# Prediction: emission through the same barrier with four times the electron mass

Electrons leaving a metal through gallium oxide can be studied with an ammeter, by following the current density $J$ against temperature $T$, or with an energy analyser. The calculation below covers both for a field of 0.3 MV/cm and an oxide electron mass of 0.28 free-electron masses. It treats the barrier top either as a parabola or, semiclassically, as the full image-force barrier. Electrons cross without scattering.

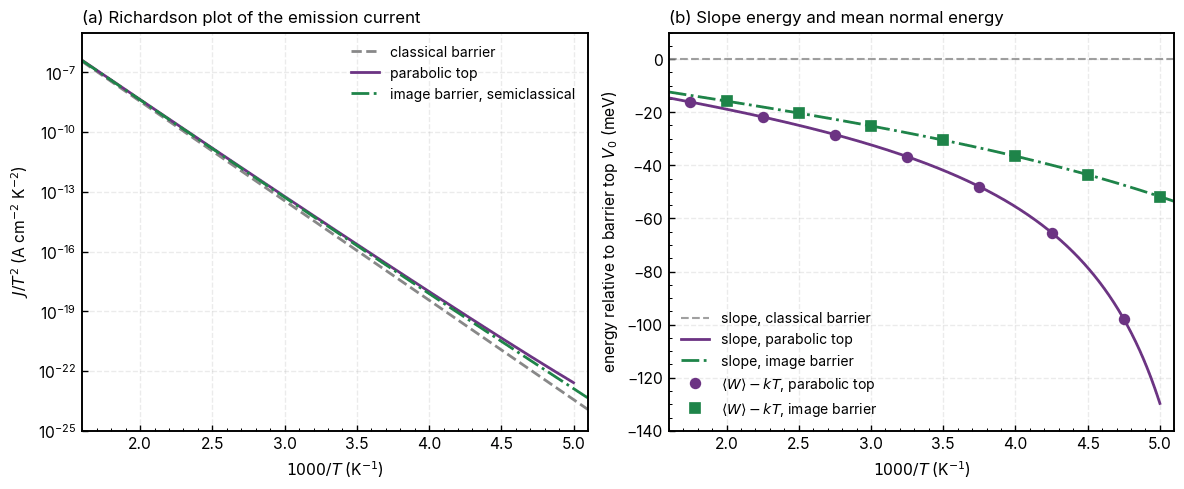

In panel (b), the lines come from the current alone: they are the activation energy given by the local slope of panel (a), measured from the barrier top $V_0$. The markers come from the emitted electrons: their mean normal energy $\langle W\rangle$, on the same scale, minus $kT$. The markers sit on the lines because

$$-\frac{d\ln(J/T^2)}{d(1/kT)}=\langle W\rangle-kT .$$

This needs only a Boltzmann supply of electrons and a transmission that depends on $W$ but not on temperature. The shape of the barrier drops out.

**Now make the oxide mass four times larger, with the barrier and field unchanged. I predict the following.**

**The markers stay on their lines.** Both move, but together, since the relation contains no mass.

**The purple line becomes shallow.** A parabolic top has one energy scale of its own, $\hbar\omega$, where $\omega\propto m^{-1/2}$ is set by its curvature and the mass $m$. Quadrupling the mass halves $\hbar\omega$, so the old behaviour recurs at half the temperature with all energies halved. To find the new purple value at $1000/T=5.0$, read the present line at 2.5 and halve it: about −12 meV, instead of −130.

Add $kT=17$ meV to that result and the mean normal energy at 200 K comes out about 5 meV *above* the barrier top. The same sum with today's purple endpoint puts it more than 100 meV below. An analyser should therefore see the mean cross the top, while the ammeter sees the activation energy rise by nearly 120 meV but stay below $V_0$.

**The green line closes up on the purple one.** With less tunnelling, emission stays nearer the top, where the image barrier resembles its parabola. At 5.0 the wide gap between the lines should shrink to a couple of meV at most.

**In panel (a), the purple line closes up on the grey one.** The prefactor of the current is proportional to the mass, so the grey line rises by a factor of four, or 0.6 of a decade, with its slope intact. The purple line rises almost as much at the warm end but falls more steeply on cooling. At 5.0 it should stand only 1.4 times above the grey one, as it now does at 2.5, instead of 7 times. Since $4\times1.4/7=0.8$, it ends slightly below its present position: there the lost tunnelling outweighs the larger prefactor.

These shifts belong to the two model transmissions. Reflection on the metal side, left out here, can change the current and its slope considerably. It would move the lines and the markers alike, so their agreement is the safer prediction.